\section*{Conventions and premises}

I want the intensity threshold at which an inspection of a defect-free mask blank produces, on average, a chosen number of false alarms. I then want the smallest defect signal that this threshold lets through with a chosen probability. The false alarms come from speckle, so I start with the field that surface roughness scatters into the detector.

These are my premises.

\begin{enumerate}
\item A monochromatic, coherent plane wave of wavelength $\lambda$ and a single polarization meets the blank at normal incidence. Scattering angles are small enough that a height change $h$ changes the optical path by $2h$, and scattering preserves the polarization. The field is then one complex scalar.
\item The multilayer replicates the roughness conformally: every interface is displaced by the same height $h(\mathbf r)$, counted positive towards the incoming light. I keep the reflected field to first order in $h$.
\item The height is a zero-mean, statistically homogeneous Gaussian random function. Its spatial frequencies lie in an annulus around the specular direction, and its root-mean-square value is $\sigma$.
\item The collection pupil is one half of this annulus. It blocks the specular beam. Of each pair of opposite spatial frequencies $\mathbf f$ and $-\mathbf f$ it transmits one member, with unit transmission.
\item The image intensity is sampled at $N$ points, which I call pixels. There is no averaging over time, area or wavelength, and no detector or photon noise. A pixel raises an alarm when its intensity $I$ exceeds the threshold $I_{\mathrm t}$.
\end{enumerate}

Intensity means the squared modulus of the field. The intensity that a smooth blank would give with the specular beam admitted is $I_{\mathrm r}=|E_{\mathrm r}|^2$. It serves as the unit for the signals below. Time dependence is $e^{-i\omega t}$, and angle brackets denote the average over realizations of the roughness.

\section*{From roughness to a circular Gaussian field}

Raising the mirror by $h$ shortens the round trip by $2h$, so the reflected field acquires the phase $-4\pi h/\lambda$. To first order,
\begin{equation}
E(\mathbf r)=E_{\mathrm r}\left[1-\frac{4\pi i}{\lambda}\,h(\mathbf r)\right].
\label{eq:screen}
\end{equation}
The first term is the specular beam, which the pupil blocks. For the second term I expand the height on a large periodic patch,
\begin{equation}
h(\mathbf r)=\sum_{\mathbf f}c_{\mathbf f}\,e^{2\pi i\,\mathbf f\cdot\mathbf r},
\qquad c_{-\mathbf f}=c_{\mathbf f}^{*}.
\label{eq:fourier}
\end{equation}
The condition on the right makes $h$ real. For a homogeneous Gaussian height on this patch, coefficients from different pairs $\pm\mathbf f$ are independent. Each coefficient is circular Gaussian, which means that it has zero mean and that $\langle c_{\mathbf f}^2\rangle=0$. The cross terms in the mean square height therefore vanish, including those between $\mathbf f$ and $-\mathbf f$, and
\begin{equation}
\sigma^2=\langle h^2\rangle=\sum_{\mathbf f}\langle|c_{\mathbf f}|^2\rangle .
\label{eq:sigma}
\end{equation}

The pupil passes a set $H$ that holds one frequency from each pair. The speckle field at a pixel is
\begin{equation}
a_{\mathrm s}(\mathbf r)=-\frac{4\pi i}{\lambda}E_{\mathrm r}\sum_{\mathbf f\in H}c_{\mathbf f}\,e^{2\pi i\,\mathbf f\cdot\mathbf r}.
\label{eq:speckle}
\end{equation}
This is a sum of independent Gaussian variables, so its real and imaginary parts are jointly Gaussian with zero mean. Squaring the sum and averaging gives $\langle a_{\mathrm s}^2\rangle=0$: the diagonal terms vanish because each $c_{\mathbf f}$ is circular, and the cross terms vanish because the coefficients in $H$ are independent with zero mean. Writing $a_{\mathrm s}=x+iy$, I read off
\begin{equation}
\langle x^2\rangle-\langle y^2\rangle=0,\qquad \langle xy\rangle=0 .
\label{eq:circular}
\end{equation}
The two quadratures have equal variance and are uncorrelated. Being jointly Gaussian, they are independent. This is the property called fully developed polarized speckle.

The mean speckle intensity follows from the same sum. Since $|c_{-\mathbf f}|=|c_{\mathbf f}|$, the set $H$ carries half of the height variance in \eqref{eq:sigma}. Hence
\begin{equation}
I_{\mathrm b}=\langle|a_{\mathrm s}|^2\rangle
=I_{\mathrm r}\left(\frac{4\pi}{\lambda}\right)^2\frac{\sigma^2}{2}
=\frac{8\pi^2\sigma^2}{\lambda^2}\,I_{\mathrm r}.
\label{eq:Ib}
\end{equation}

\section*{Why I take half an annulus}

The choice of pupil affects the statistics as well as the mean. Suppose the pupil transmitted the full annulus, in focus and with unit transmission. The sum in \eqref{eq:speckle} would then run over both members of each pair and return the real function $h(\mathbf r)$. The field would be a fixed complex number times a real Gaussian variable, so it would have one random quadrature instead of two.

Let $I_{\mathrm b}'$ be the mean intensity of that image. The probability of exceeding a threshold is the two-sided tail of one Gaussian,
\begin{equation}
P'(I>I_{\mathrm t})
=2\int_{\sqrt{I_{\mathrm t}}}^{\infty}\frac{e^{-x^2/(2I_{\mathrm b}')}}{\sqrt{2\pi I_{\mathrm b}'}}\,dx
=\operatorname{erfc}\sqrt{\frac{I_{\mathrm t}}{2I_{\mathrm b}'}} .
\label{eq:symmetric}
\end{equation}
Its exponent falls as $-I_{\mathrm t}/(2I_{\mathrm b}')$. At equal mean intensity, the law for two quadratures, derived next, has an exponent twice as steep. The logarithmic threshold therefore rests on circularity, and the half annulus supplies it.

\section*{Intensity distribution and threshold}

Each quadrature has variance $I_{\mathrm b}/2$. The joint density of the two is
\begin{equation}
p(x,y)=\frac{1}{\pi I_{\mathrm b}}\exp\left(-\frac{x^2+y^2}{I_{\mathrm b}}\right).
\label{eq:joint}
\end{equation}
I pass to polar coordinates with $I=x^2+y^2$ and angle $\theta$. Then $dx\,dy=\tfrac12\,dI\,d\theta$, and the integral over $\theta$ contributes $2\pi$:
\begin{equation}
p(I)=\frac{1}{I_{\mathrm b}}\,e^{-I/I_{\mathrm b}},\qquad I\ge 0 .
\label{eq:exponential}
\end{equation}
One pixel raises a false alarm with probability
\begin{equation}
P(I>I_{\mathrm t})=\int_{I_{\mathrm t}}^{\infty}\frac{e^{-I/I_{\mathrm b}}}{I_{\mathrm b}}\,dI=e^{-I_{\mathrm t}/I_{\mathrm b}} .
\label{eq:tail}
\end{equation}

The number of false alarms is a sum of $N$ indicator variables, each equal to one when its pixel exceeds the threshold. The expectation of a sum is the sum of the expectations, so the expected count is $N e^{-I_{\mathrm t}/I_{\mathrm b}}$. I set it equal to the allowed value $F$, with $0<F<N$, and take the logarithm:
\begin{equation}
\boxed{\,I_{\mathrm t}=I_{\mathrm b}\,L,\qquad L=\ln\frac{N}{F}\,}
\label{eq:threshold}
\end{equation}

This step does not use independence between pixels. Independence enters when I ask for the probability of a blank with no false alarm at all. For independent pixels that probability is
\begin{equation}
P_0=\left(1-\frac{F}{N}\right)^{N}\longrightarrow e^{-F}\qquad (N\to\infty,\ F\ \text{fixed}).
\label{eq:none}
\end{equation}
Without independence, the probability of at least one false alarm is still at most $F$, because it cannot exceed the expected count.

Two consequences of \eqref{eq:threshold} are useful to me. First, doubling the number of pixels at fixed $F$ raises the threshold by $I_{\mathrm b}\ln 2$. Second, an error in the assumed roughness enters through an exponent. If the threshold was set for $\sigma$ but the blank has roughness $(1+\delta)\sigma$, the mean speckle intensity is larger by $(1+\delta)^2$. The expected count becomes
\begin{equation}
F_\delta=N\exp\left[-\frac{L}{(1+\delta)^2}\right]
=F\left(\frac{N}{F}\right)^{1-(1+\delta)^{-2}} .
\label{eq:drift}
\end{equation}

\section*{A defect on top of the speckle}

The threshold fixes the false alarms. To turn it into a smallest detectable signal I need the probability that a defect crosses it. I model the defect as a fixed field $a_{\mathrm d}$ added at its pixel to a speckle field whose statistics stay unchanged. Its own signal, without speckle, is $I_{\mathrm d}=|a_{\mathrm d}|^2$. The pixel then records
\begin{equation}
I=|a_{\mathrm d}+a_{\mathrm s}|^2
=I_{\mathrm d}+|a_{\mathrm s}|^2+2\,\mathrm{Re}\,(a_{\mathrm d}^{*}a_{\mathrm s}) .
\label{eq:interference}
\end{equation}
The last term has zero mean, so $\langle I\rangle=I_{\mathrm d}+I_{\mathrm b}$. In a single realization it can take either sign. The speckle can therefore lift a weak defect over the threshold or pull a strong one below it.

Because $a_{\mathrm s}$ is circular, I may choose the phase reference so that $a_{\mathrm d}=\sqrt{I_{\mathrm d}}$ is real and non-negative. If the total field has modulus $\sqrt I$ and angle $\theta$, the speckle part satisfies
\begin{equation}
|a_{\mathrm s}|^2=I+I_{\mathrm d}-2\sqrt{I I_{\mathrm d}}\cos\theta .
\label{eq:shift}
\end{equation}
I insert this into \eqref{eq:joint} and integrate over $\theta$. With
\begin{equation}
\mathcal I_0(z)=\frac{1}{2\pi}\int_0^{2\pi}e^{z\cos\theta}\,d\theta ,
\label{eq:bessel}
\end{equation}
the modified Bessel function of order zero, the result is
\begin{equation}
p(I\,|\,I_{\mathrm d})=\frac{1}{I_{\mathrm b}}\exp\left(-\frac{I+I_{\mathrm d}}{I_{\mathrm b}}\right)
\mathcal I_0\left(\frac{2\sqrt{I I_{\mathrm d}}}{I_{\mathrm b}}\right).
\label{eq:rice}
\end{equation}
At $I_{\mathrm d}=0$ this returns \eqref{eq:exponential}.

In the scaled variables $u=I/I_{\mathrm b}$ and $s=I_{\mathrm d}/I_{\mathrm b}$ the capture probability is
\begin{equation}
C(s,L)=\int_L^{\infty}e^{-(u+s)}\,\mathcal I_0(2\sqrt{us})\,du .
\label{eq:capture}
\end{equation}

\section*{The smallest detectable signal exists and is unique}

I need to know that a required capture probability selects one signal. Let $\mathcal I_1=\mathcal I_0'$ be the modified Bessel function of order one. From $\frac{d}{dz}[z\,\mathcal I_1(z)]=z\,\mathcal I_0(z)$ with $z=2\sqrt{us}$ I obtain
\begin{equation}
\frac{\partial}{\partial u}\left[\sqrt{\frac us}\,\mathcal I_1(2\sqrt{us})\right]=\mathcal I_0(2\sqrt{us}) .
\label{eq:besselstep}
\end{equation}
Differentiating the integrand of \eqref{eq:capture} with respect to $s$ gives
\begin{equation}
e^{-(u+s)}\left[\sqrt{\frac us}\,\mathcal I_1-\mathcal I_0\right]
=-\frac{\partial}{\partial u}\left[e^{-(u+s)}\sqrt{\frac us}\,\mathcal I_1\right],
\label{eq:total}
\end{equation}
where both Bessel functions have the argument $2\sqrt{us}$. The equality follows from the product rule and \eqref{eq:besselstep}. The integral over $u$ now leaves the boundary term at $L$, since the bracket on the right vanishes as $u\to\infty$:
\begin{equation}
\frac{\partial C}{\partial s}=e^{-(L+s)}\sqrt{\frac Ls}\,\mathcal I_1(2\sqrt{Ls})>0 .
\label{eq:monotone}
\end{equation}
The capture probability rises strictly with the defect signal. At $s=0$ it equals $e^{-L}=F/N$, the false-alarm probability of one pixel.

For the other end I use the triangle inequality. If a defect with $s>L$ is missed, then $|a_{\mathrm d}+a_{\mathrm s}|\le\sqrt{I_{\mathrm t}}$, and so $|a_{\mathrm s}|\ge\sqrt{I_{\mathrm d}}-\sqrt{I_{\mathrm t}}$. By \eqref{eq:tail} the probability of such a speckle field bounds the miss probability:
\begin{equation}
1-C(s,L)\le\exp\left[-\left(\sqrt s-\sqrt L\right)^2\right].
\label{eq:miss}
\end{equation}
The right side tends to zero as $s\to\infty$, so $C\to1$. Every required capture probability $C_*$ with $F/N<C_*<1$ therefore belongs to one value $s_*$, defined by $C(s_*,L)=C_*$. The smallest detectable signal is
\begin{equation}
\boxed{\,I_{\mathrm d,min}=I_{\mathrm b}\,s_*,\qquad C\left(s_*,\ln\frac NF\right)=C_*\,}
\label{eq:minimum}
\end{equation}
It depends on three choices, $N$, $F$ and $C_*$. With these fixed, $s_*$ is a pure number, and \eqref{eq:Ib} makes the smallest signal proportional to $\sigma^2$.

Setting the right side of \eqref{eq:miss} equal to $1-C_*$ gives a signal that suffices without a numerical root:
\begin{equation}
s_*\le\left(\sqrt L+\sqrt{\ln\frac{1}{1-C_*}}\right)^2 .
\label{eq:bound}
\end{equation}

\section*{A defect as bright as the threshold}

It is tempting to identify the smallest detectable signal with $I_{\mathrm t}$ itself. I can compute what that would mean. Let $g(L)=C(L,L)$ be the capture probability at $I_{\mathrm d}=I_{\mathrm t}$. Both arguments change with $L$. Equation \eqref{eq:monotone} supplies one partial derivative, and the lower limit of \eqref{eq:capture} supplies the other:
\begin{equation}
g'(L)=e^{-2L}\left[\mathcal I_1(2L)-\mathcal I_0(2L)\right]
=\frac12\,\frac{d}{dL}\left[e^{-2L}\mathcal I_0(2L)\right].
\label{eq:diagonal}
\end{equation}
At $L=0$ every pixel exceeds the threshold with probability one, so $g(0)=1$. Integration gives
\begin{equation}
g(L)=\frac12\left[1+e^{-2L}\mathcal I_0(2L)\right].
\label{eq:half}
\end{equation}
By \eqref{eq:bessel}, $e^{-2L}\mathcal I_0(2L)$ is the angular average of $e^{-2L(1-\cos\theta)}$, which tends to zero for large $L$. A defect whose own signal equals the threshold is then captured with a probability close to one half. If I require $C_*>g(L)$, monotonicity gives $I_{\mathrm d,min}>I_{\mathrm t}$. The threshold and the smallest detectable signal are two different quantities, linked by the capture requirement.

\section*{Illustration: a blank with 50 pm high-frequency roughness}

I take the stated roughness as $\sigma$, the root-mean-square height within the full annulus. The wavelength is 13.5 nm. The inspected area is a square of side 10 cm, sampled with a pitch of 100 nm. I allow $F=$ 0.1 expected false alarms per blank and require a capture probability $C_*=$ 0.95. These are the conditions of the exercise, and the results are those of the model defined by the premises.

\textbf{Speckle background.} The root-mean-square phase is $4\pi\sigma/\lambda=$ 0.0465 rad. Equation \eqref{eq:Ib} gives a mean speckle intensity of 0.108 \% of $I_{\mathrm r}$.

\textbf{Threshold.} The number of pixels is the squared ratio of side to pitch, with $\log_{10}N=$ 12.0. Hence $L=\ln(N/F)=$ 29.9. The threshold lies at this multiple of the mean speckle intensity, which is 3.24 \% of $I_{\mathrm r}$. If the pixels are independent, a blank passes without a false alarm with probability 0.905.

\textbf{Smallest signal.} A defect with $I_{\mathrm d}=I_{\mathrm t}$ would be captured with probability 0.526 according to \eqref{eq:half}, which is below the requirement. Solving $C(s_*,L)=C_*$ numerically gives $s_*=$ 43.5. The bound \eqref{eq:bound} gives 51.9, which lies above the root, as it must. The smallest detectable defect signal is therefore
\begin{equation}
\frac{I_{\mathrm d,min}}{I_{\mathrm r}}=\frac{8\pi^2\sigma^2}{\lambda^2}\,s_*=0.0471.
\end{equation}
This is 1.45 times the threshold intensity.

The exact capture probability \eqref{eq:capture} is compared with the lower bound that follows from \eqref{eq:miss}, both as functions of the defect signal $s=I_{\mathrm d}/I_{\mathrm b}$ at fixed $L=$ 29.9. The exact curve is already close to one half at the threshold and reaches the required 0.95 at $s_*=$ 43.5. The bound is still zero at the threshold and reaches the same level only at $s=$ 51.9.

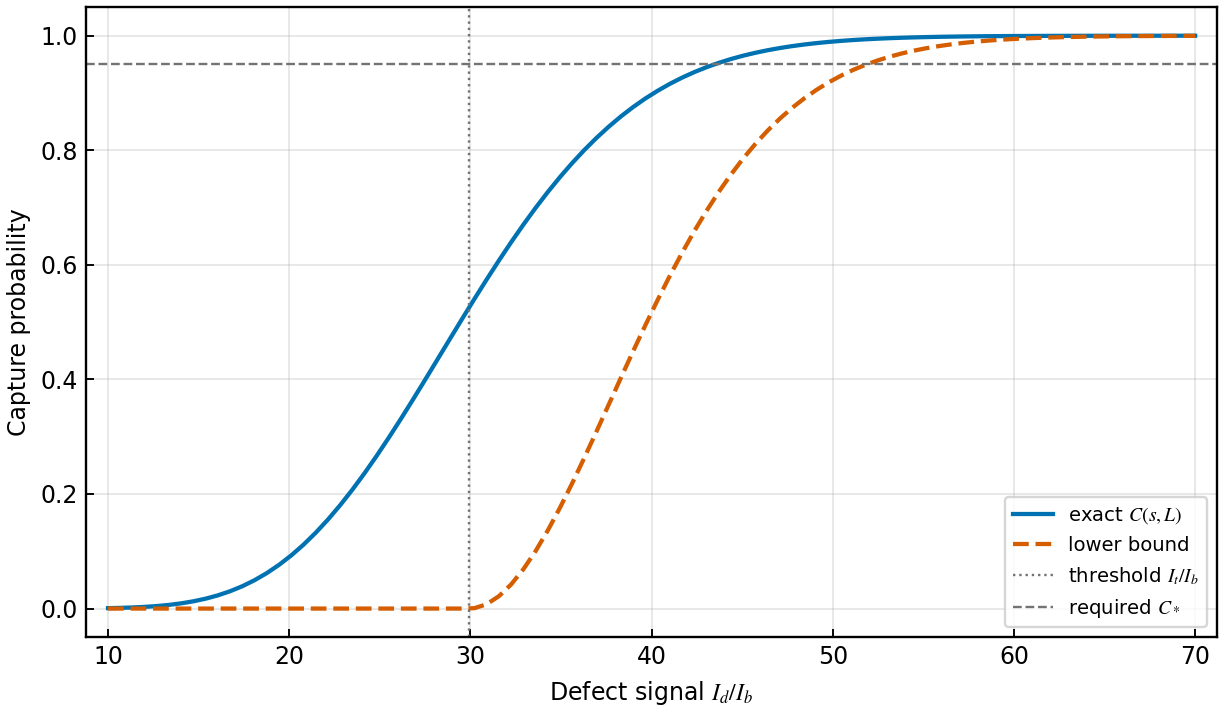

\textbf{Sensitivity to the premises.} If the roughness is 5 \% larger than assumed and the threshold stays where it is, \eqref{eq:drift} raises the expected count from 0.1 to 1.62 false alarms per blank. If the full annulus replaces the half annulus and the threshold is again set at $L$ times the mean background, \eqref{eq:symmetric} predicts about 45 thousand false alarms per blank.